Dear colleague,

With the material constants given, three supercell barriers and two stresses suffice to find two unknowns of a model for proton transfer in BaZrO₃: the barrier $E_0$ of the isolated defect, and the change of one combination of the moments of its charge density between minimum and saddle.

**Data**

The values are made for this exercise. The cubic cells have edge $L=Na$ and volume $\Omega=N^3a^3$, the shape is fixed, the ions are relaxed, and the charge is $q=+e$ along the whole path.

| $N$ | Barrier $E_N$ (meV) |
|---|---|
| 3 | 210.3 |
| 4 | 206.2 |
| 5 | 204.6 |

At $N=3$ the mean hydrostatic stress, positive in tension and relative to the unstressed perfect cell, is $\sigma_m$ = 0.15 GPa at the minimum and $\sigma_s$ = 0.45 GPa at the saddle. The errors are independent, with standard deviations $u$ = 0.1 meV for each barrier and $u_\sigma$ = 0.01 GPa for each stress.

Compiled values are $a$ = 4.191 Å (Evaestov 2010), static dielectric constant $\varepsilon$ = 47 (arXiv:cond-mat/0603674) and bulk modulus $B$ = 189 GPa (Sepliarsky 2023). The shear modulus $\mu$ = 100 GPa is assumed. The model medium is a uniform dielectric and elastically isotropic, without piezoelectric coupling. What follows is therefore a result of the model.

**The electrostatic error**

Let the model charge density $\rho$ have total charge $q$, dipole $\mathbf p$ and second radial moment $Q=\int\rho r^2\,d^3r$. With a neutralising background and zero mean potential, the periodic counterpart of $1/r$ obeys $\nabla^2\psi=-4\pi\delta+4\pi/\Omega$ within a cell. Cubic symmetry then gives, near the origin,

$$\psi=\frac1r-\frac{\alpha}{L}+\frac{2\pi r^2}{3\Omega}+O(r^4/L^5),$$

where $\alpha$ is a number fixed by the lattice. The double integral of $\rho\rho'|\mathbf r-\mathbf r'|^2$ is $2(qQ-p^2)$, so in SI units

$$E_{\rm per}-E_{\rm iso}=-\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon L}+\frac{qQ-p^2}{6\varepsilon_0\varepsilon\Omega}+O(L^{-5}).$$

The first term is the same at minimum and saddle and cancels in the barrier. The double integral contains only distances, so $qQ-p^2$ does not depend on the origin.

**The elastic error**

Take an isotropic elastic dipole $P_{ij}=P\delta_{ij}$, spread over a normalised profile $g(\mathbf r)$ that fits in the cell. For an irrotational displacement with divergence $\theta$, periodic in the fixed cell or decaying at infinity in the isolated case, the energy is

$$\int\left(\tfrac12M\theta^2-Pg\theta\right)d^3r,\qquad M=B+\tfrac43\mu.$$

In the isolated case the minimum lies at $\theta=Pg/M$. A fixed cell demands zero mean $\theta$, hence $\theta=P(g-1/\Omega)/M$. The two energies are $-(P^2/2M)\int g^2d^3r$ and $-(P^2/2M)(\int g^2d^3r-1/\Omega)$. The fixed cell thus adds $+P^2/(2M\Omega)$.

A uniform dilation changes the energy at first order by $-P$ per unit $\theta$, which equals $\Omega\sigma$. Hence $P=-\Omega\sigma$, and the stresses give $P_m$ = −1.86 eV and $P_s$ = −5.58 eV.

**Inversion**

Write $D=\Delta(qQ-p^2)/e^2$, with $\Delta$ meaning saddle minus minimum. Dropping the terms of order $L^{-5}$,

$$E_N=E_0+\frac{s}{N^3},\qquad s=KD+s_{\rm el},$$

$$K=\frac{e^2}{6\varepsilon_0\varepsilon a^3},\qquad s_{\rm el}=\frac{3^6a^3(\sigma_s^2-\sigma_m^2)}{2M}.$$

With $y_N=N^{-3}$, mean $\bar y$ and $Y=\sum(y_N-\bar y)^2$, least squares gives

$$s=\frac{\sum(y_N-\bar y)E_N}{Y},\qquad E_0=\bar E-s\bar y,\qquad D=\frac{s-s_{\rm el}}{K}.$$

The slope is $s$ = 195.3 meV, of which $s_{\rm el}$ = 93.5 meV is elastic. Each residual of the fit is smaller than $u$. At $N=3$ the barrier error $s/3^3$ is 7.23 meV.

The supercell barriers and their fitted line are compared with the line that the elastic term alone would give, both drawn from the same $E_0$ against $1/N^3$. The elastic line holds the two stresses, $B$ = 189 GPa and $\mu$ = 100 GPa fixed. It accounts for 48 % of the rise above $E_0$, and the gap up to the fitted line is the electrostatic part $KD/N^3$.

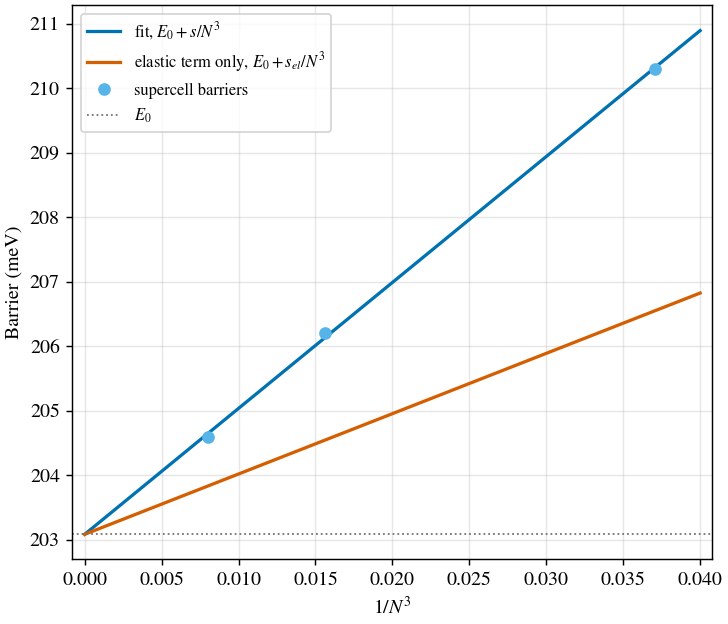

**How the errors carry through**

Since $s$ and $E_0$ are linear in the barriers, summing the squared coefficients gives

$$u_s^2=\frac{u^2}{Y},\qquad u_{E_0}^2=u^2\left(\frac13+\frac{\bar y^2}{Y}\right).$$

To first order in the stress errors,

$$u_{\rm el}=\frac{3^6a^3u_\sigma}{M}\sqrt{\sigma_s^2+\sigma_m^2},\qquad u_D=\frac{\sqrt{u_s^2+u_{\rm el}^2}}{K}.$$

Here $u_s$ = 4.7 meV and $u_{\rm el}$ = 4.9 meV. The inferred parameters are

- $E_0$ = 203.09 ± 0.11 meV
- $D$ = 11.7 ± 0.8 Å²

These intervals hold $a$, $\varepsilon$, $B$ and $\mu$ fixed. A change $\delta\mu$ shifts $D$ by $(s_{\rm el}/K)(4\,\delta\mu/3M)$ to first order, which is 0.44 Å² for $\delta\mu$ = 10 GPa. A relative change of $\varepsilon$ changes $D$ by the same fraction. Neither touches $E_0$, because the extrapolation uses the barriers and $N$ alone. An error common to all three barriers shifts $E_0$ by its full amount and leaves $D$ unchanged, since $\sum(y_N-\bar y)=0$.